# Permittivity of a spherical pore lined with a thin film

**Result.** An empty spherical pore of radius $R$ is lined on the inside with a film of thickness $t$ and relative permittivity $\varepsilon_w$. In a uniform applied field it acts, to first order in $t/R$, as a homogeneous sphere of radius $R$ and relative permittivity

$$\varepsilon_{eq}\simeq 1+K\,\frac{t}{R},\qquad K=\frac{(\varepsilon_w-1)(2\varepsilon_w+1)}{\varepsilon_w}.$$

"Acts as" means that the potential at every point outside the pore is the same for both objects. The film may stand for adsorbed water or for a methyl-like layer left by silylation; the model distinguishes them by $\varepsilon_w$ alone.

This page solves the smallest model that contains the result: one angular mode, with two radial functions in the film. Its closed form holds for any thickness, so the first-order law can be compared with it directly.

## Premises and conventions

- All permittivities are relative, real and positive. The core has permittivity 1, the film $\varepsilon_w$ and the surrounding dielectric, called the host, $\varepsilon_h$.
- The field is static, each region is uniform and isotropic, and there is no free charge.
- The radius $R$ is measured to the outer face of the film, so the empty core has radius $R-t$.
- Lengths are scaled by $R$: $x=r/R$, $s=t/R$, and $f=(1-s)^3$ is the fraction of the pore volume that stays empty.
- The applied field $E_0$ points along the polar axis, and the potential is written $\phi=E_0R\,u(x)\cos\theta$.

## The one-mode model

Laplace's equation with the angular factor $\cos\theta$ has two radial solutions, $x$ and $x^{-2}$. The potential must be finite at the centre and approach that of the applied field far away, which leaves four amplitudes:

| Region | $u(x)$ |
|---|---|
| core, $x<1-s$ | $Ax$ |
| film, $1-s<x<1$ | $Bx+Cx^{-2}$ |
| host, $x>1$ | $-x+Dx^{-2}$ |

At each interface $u$ and $\varepsilon\,u'$ are continuous. The inner interface gives

$$A=B+\frac{C}{f},\qquad A=\varepsilon_w\left(B-\frac{2C}{f}\right).$$

Eliminating $A$ fixes the ratio of the two film amplitudes:

$$\frac{C}{B}=kf,\qquad k=\frac{\varepsilon_w-1}{2\varepsilon_w+1}.$$

The outer interface gives

$$B+C=-1+D,\qquad \varepsilon_w(B-2C)=-\varepsilon_h(1+2D).$$

## Closed form of the equivalent permittivity

A homogeneous sphere of permittivity $\varepsilon_{eq}$ has $u=A'x$ inside. Its conditions at $x=1$ are

$$A'=-1+D,\qquad \varepsilon_{eq}A'=-\varepsilon_h(1+2D).$$

The two objects have the same $D$, and hence the same outside potential, when the ratios of the second condition to the first agree:

$$\varepsilon_{eq}=\varepsilon_w\,\frac{B-2C}{B+C}=\varepsilon_w\,\frac{1-2kf}{1+kf}.$$

The host permittivity has dropped out, so the same $\varepsilon_{eq}$ serves in every host covered by the premises. Inserting $k$ and subtracting 1 gives

$$\varepsilon_{eq}-1=\frac{(\varepsilon_w-1)(2\varepsilon_w+1)(1-f)}{2\varepsilon_w+1+f(\varepsilon_w-1)}.$$

Two limits follow at once. Without a film, $f=1$ and $\varepsilon_{eq}=1$. With the pore filled, $f=0$ and $\varepsilon_{eq}=\varepsilon_w$.

## Expansion for a thin film

Write the filled fraction as

$$1-f=3sP,\qquad P=1-s+\frac{s^2}{3}.$$

With $m=(\varepsilon_w-1)/\varepsilon_w$, the denominator above becomes $3\varepsilon_w(1-msP)$, and the closed form reads

$$\varepsilon_{eq}=1+\frac{KsP}{1-msP}.$$

Expanding in $s$ gives

$$\varepsilon_{eq}=1+Ks-\frac{K}{\varepsilon_w}s^2+O(s^3).$$

The linear term is the stated result. The quadratic term shows that the leading relative correction to the added permittivity is $-s/\varepsilon_w$.

The relative excess of the linear estimate $Ks$ over the closed-form value of $\varepsilon_{eq}-1$ is

$$\delta(s)=\frac{Ks}{\varepsilon_{eq}-1}-1=\frac{1}{P}-1-ms.$$

For $0\le s\le1$ one has $0<P\le1$, and therefore $P^2\le P\le 1-2s/3$. Hence

$$\frac{d\delta}{ds}=\frac{1-2s/3}{P^2}-m\ \ge\ 1-m=\frac{1}{\varepsilon_w}>0.$$

Since $\delta(0)=0$, the linear law overestimates the added permittivity of a film with $\varepsilon_w>1$ at every thickness, and its relative excess grows with thickness.

## Where the factor K comes from

The first-order law also follows without the amplitudes. Define

$$Y(x)=\frac{\varepsilon\,x\,u'}{u}.$$

This quantity is continuous at the interfaces. In a homogeneous sphere $u\propto x$, so $Y=\varepsilon$ there, and for the lined pore $\varepsilon_{eq}=Y(1)$. In a uniform layer the radial equation $(x^2\varepsilon u')'=2\varepsilon u$ turns into

$$x\frac{dY}{dx}=2\varepsilon-Y-\frac{Y^2}{\varepsilon}.$$

The film starts at the core surface with $Y=1$. A first-order step of length $s$ gives

$$Y(1)-1\simeq s\left(2\varepsilon_w-1-\frac{1}{\varepsilon_w}\right)=s\left[2(\varepsilon_w-1)+\left(1-\frac{1}{\varepsilon_w}\right)\right]=Ks.$$

The two parts have separate origins:

- **Tangential field.** The term $2\varepsilon$ comes from the angular derivatives. The tangential field is continuous, so the film adds displacement in proportion to $\varepsilon_w-1$, as capacitors in parallel do.
- **Normal field.** The term $Y^2/\varepsilon$ comes from the radial derivative. The normal displacement is continuous, so the film lowers the voltage drop in proportion to $1-1/\varepsilon_w$, as capacitors in series do.

A volume average of the permittivity treats both field components as parallel. It gives $1+(\varepsilon_w-1)(1-f)$, whose initial slope in $s$ is $3(\varepsilon_w-1)$. The ratio of the correct slope to this one is

$$\frac{K}{3(\varepsilon_w-1)}=\frac{2\varepsilon_w+1}{3\varepsilon_w},$$

which is below 1 for $\varepsilon_w>1$. Volume averaging therefore overstates the effect of such a thin film.

## Numbers for a silylated pore

Take a pore of radius 1.5 nm lined with a methyl-like layer of assumed permittivity $\varepsilon_w=$ 2.5. The slope is $K=$ 3.60, of which 3 comes from the tangential field and 0.600 from the normal field. Volume averaging would give a slope of 4.50.

The table uses four assumed film thicknesses, each twice the previous one. The last column is $\delta$, the relative excess of the linear estimate of $\varepsilon_{eq}-1$.

| $t$ (nm) | $t/R$ | $\varepsilon_{eq}$, closed form | $\varepsilon_{eq}$, first order | $\delta$ (percent) |
|---|---|---|---|---|
| 0.075 | 0.0500 | 1.176 | 1.180 | 2.17 |
| 0.15 | 0.100 | 1.344 | 1.360 | 4.70 |
| 0.3 | 0.200 | 1.649 | 1.720 | 11.0 |
| 0.6 | 0.400 | 2.116 | 2.440 | 29.1 |

Between the first two rows the gap between the two permittivities grows by a factor of 4.23. The quadratic term of the expansion alone gives a factor of 4.

The expression for $\delta$ also sets a working limit. For a tolerated relative excess of 0.1, solving $\delta(s)=$ 0.1 gives $t/R=$ 0.186, or $t=$ 0.280 nm. Because $\delta$ grows with $s$, every thinner film in this pore meets the tolerance.

The first-order line starts along the closed-form curve and then rises increasingly above it, as the curve bends over. Both show $\varepsilon_{eq}$ against $t/R$ for a layer of fixed permittivity $\varepsilon_w=$ 2.5, and the vertical line marks the working limit at $t/R=$ 0.186.

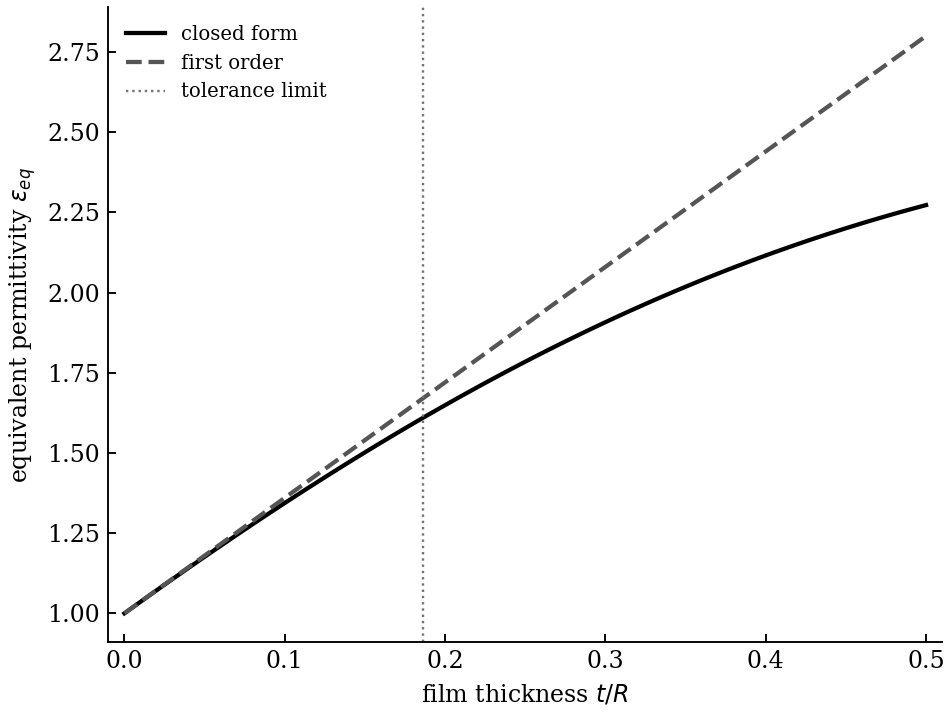

## All four amplitudes for one film

The film of 0.3 nm in a host of assumed permittivity $\varepsilon_h=$ 3.0 shows the equivalence at work. Solving the outer conditions for $D$ and then working inwards gives

$$D=\frac{\varepsilon_{eq}-\varepsilon_h}{\varepsilon_{eq}+2\varepsilon_h},\qquad B=\frac{D-1}{1+kf},\qquad C=kfB,\qquad A=(1+k)B.$$

| Amplitude | Value |
|---|---|
| $A$ | −1.30 |
| $B$ | −1.04 |
| $C$ | −0.134 |
| $D$ | −0.177 |

The field in the empty core is uniform and equals $-A\,E_0$, here 1.30 times the applied field. The amplitude $D$ sets the dipole field outside. It depends on the film through $\varepsilon_{eq}$ alone, so an observer in the host cannot tell the lined pore from the homogeneous sphere in a uniform applied field.

## Why the applied field must be uniform

A nonuniform applied field contains angular modes with $l>1$. For mode $l$ the factor 2 in the radial equation becomes $l(l+1)$, and a homogeneous sphere has $Y=l\varepsilon$. The film now starts from $Y=l$, and the same first-order step gives

$$\varepsilon_{eq}^{(l)}=\frac{Y(1)}{l}\simeq1+\frac{t}{R}\,\frac{(\varepsilon_w-1)\left[(l+1)\varepsilon_w+l\right]}{\varepsilon_w}.$$

For $l=1$ this is the stated result. For $l=2$ and the layer above, the slope is 5.70 instead of 3.60. A single equivalent permittivity thus describes the response to a uniform field, while each higher mode has its own value.